# Does a polarisation rotator need equally lossy modes?

**Student:** A silicon guide with one corner etched away has two orthogonal modes, polarised at an angle $\phi$ to the input axes. The converted fraction is $\sin^2 2\phi\,\sin^2(\Delta\beta L/2)$. That is geometry and phase. Where could loss enter?

**Lecturer:** In the amplitudes that interfere. Let the input be polarised along $x$, with unit power. Mode 1 is polarised along $(\cos\phi,\sin\phi)$ and mode 2 along $(-\sin\phi,\cos\phi)$. We take matching transverse profiles at both junctions and neglect reflections, so each junction only rotates the axes, without loss. After a length $L$ the modes have acquired factors $a_1$ and $a_2$. Project back onto the input axes:

$$t_x=a_1\cos^2\phi+a_2\sin^2\phi,\qquad t_y=\tfrac12\sin 2\phi\,(a_1-a_2).$$

Your formula follows once you set $|a_1|=|a_2|=1$. That is the assumption.

**Student:** Then drop it. But lossy modes might not stay orthogonal.

**Lecturer:** So we state a premise: the loss changes the propagation constants and leaves the two real, orthogonal polarisations as they were. With power attenuation coefficients $\alpha_1,\alpha_2$ and phases $e^{i\beta z}$,

$$a_j=e^{-\alpha_jL/2+i\beta_jL},\qquad s=\frac{(\alpha_1+\alpha_2)L}{2},\qquad d=\frac{(\alpha_1-\alpha_2)L}{4}.$$

Thus $|a_1|=e^{-s/2-d}$ and $|a_2|=e^{-s/2+d}$. With $\Delta\beta=\beta_1-\beta_2$, squaring $t_y$ gives

$$P_y=e^{-s}\sin^2 2\phi\left[\sin^2\frac{\Delta\beta L}{2}+\sinh^2 d\right].$$

**Student:** The new term is positive. Loss improves conversion?

**Lecturer:** Look at the prefactor too. At $\phi=45^\circ$ and an odd number of half-beat lengths, $P_y=e^{-s}\cosh^2d=\left[(|a_1|+|a_2|)/2\right]^2$. Neither magnitude exceeds 1, so neither does $P_y$.

**Student:** Then $P_y$ mixes two questions: how much light survives, and how pure it is.

**Lecturer:** Separate them. The rotation back to $x,y$ preserves power, so the total output is

$$P_x+P_y=\cos^2\phi\,|a_1|^2+\sin^2\phi\,|a_2|^2=e^{-s}\left[\cosh 2d-\cos2\phi\,\sinh 2d\right].$$

Let $F=P_y/(P_x+P_y)$ be the converted share of the transmitted light. The common loss $e^{-s}$ cancels. To first order in $d$,

$$F\approx \sin^2 2\phi\,\sin^2\frac{\Delta\beta L}{2}\,\left(1+2d\cos 2\phi\right).$$

**Student:** At $45^\circ$ that correction vanishes. So I was right after all.

**Lecturer:** To first order, yes. Go one order further, at $45^\circ$ and an odd number of half-beat lengths:

$$F=\frac{\cosh^2d}{\cosh2d},\qquad 1-F=\frac{\sinh^2d}{\cosh2d}\approx d^2.$$

The two mode amplitudes have unequal magnitudes, so they cannot cancel along $x$. The first correction to the purity of your complete converter is $-d^2$.

**Student:** Put numbers in. I suspect this is nothing.

**Lecturer:** Take a vacuum wavelength of 1550 nm and a model guide with $\phi=45^\circ$. Its effective-index difference is an assumed 0.1, and its modes have assumed losses of 30 and 10 dB/cm. One half-beat length is

$$L=\frac{\pi}{|\Delta\beta|}=\frac{\lambda}{2\,\Delta n},$$

or 7.75 µm. A loss of $\ell$ decibels per unit length means $\alpha=\ell\ln(10)/10$. Then:

| Quantity | Value |
|---|---|
| $s$ | 0.00357 |
| $d$ | 8.92 × 10⁻⁴ |
| Input power missing from $y$, $1-P_y$ | 0.00356 |
| Unconverted share of the output, $1-F$ | 7.96 × 10⁻⁷ |

**Student:** So the purity error is smaller than the missing power by a factor of 4470. Why keep the term?

**Lecturer:** Because it tells you when to worry. Suppose you tolerate an unconverted share $r$ of 0.01. Setting $1-F=r$ gives $\cosh 2d=1/(1-2r)$. The power losses of the two modes over the whole section then differ by $40d/\ln10$ decibels, which is 1.75 dB. In our model they differ by 0.0155 dB.

**Student:** And if a design did reach that limit, complete conversion would be lost for good?

**Lecturer:** No. Stay at an odd number of half-beat lengths, where $a_1$ and $a_2$ have opposite phases, and ask for $t_x=0$:

$$\cos^2\phi\,|a_1|=\sin^2\phi\,|a_2|\quad\Rightarrow\quad \tan\phi=e^{-d}.$$

All the transmitted light is then in $y$, with $P_y=e^{-s}$.

**Student:** So $45^\circ$ is the condition for equal losses, not for complete conversion as such. Which way does the tilt move?

**Lecturer:** For small $d$, $\phi\approx 45^\circ-d/2$, with $d/2$ in radians. If mode 1 is the lossier, its axis turns towards the input polarisation, so it starts with more power. In our model the shift is 0.0256 degrees.

The plot below shows the unconverted share $1-F$ against $\phi$ at an odd number of half-beat lengths, for equal losses and for a mode 1 that loses 3 or 6 dB more than mode 2 over the whole section. As the loss difference grows, the share at 45° rises from zero, but each curve still reaches zero at a smaller angle.

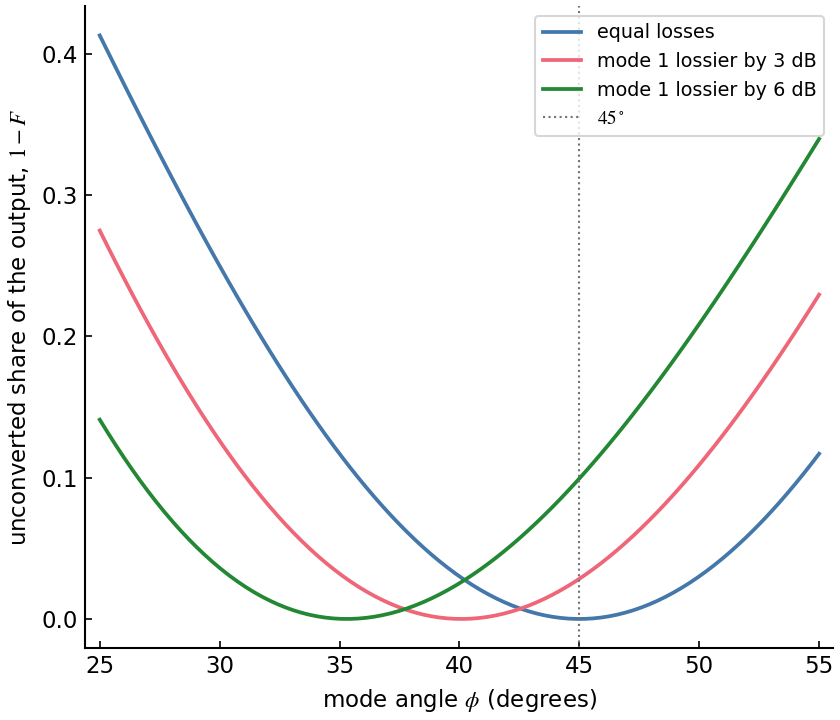

**Student:** Then I keep $45^\circ$ for this guide, and budget the loss through $s$.

**Lecturer:** Within these premises, yes: the mean loss reduces the power at first order, while the loss difference spoils the purity of the $45^\circ$ converter at second order.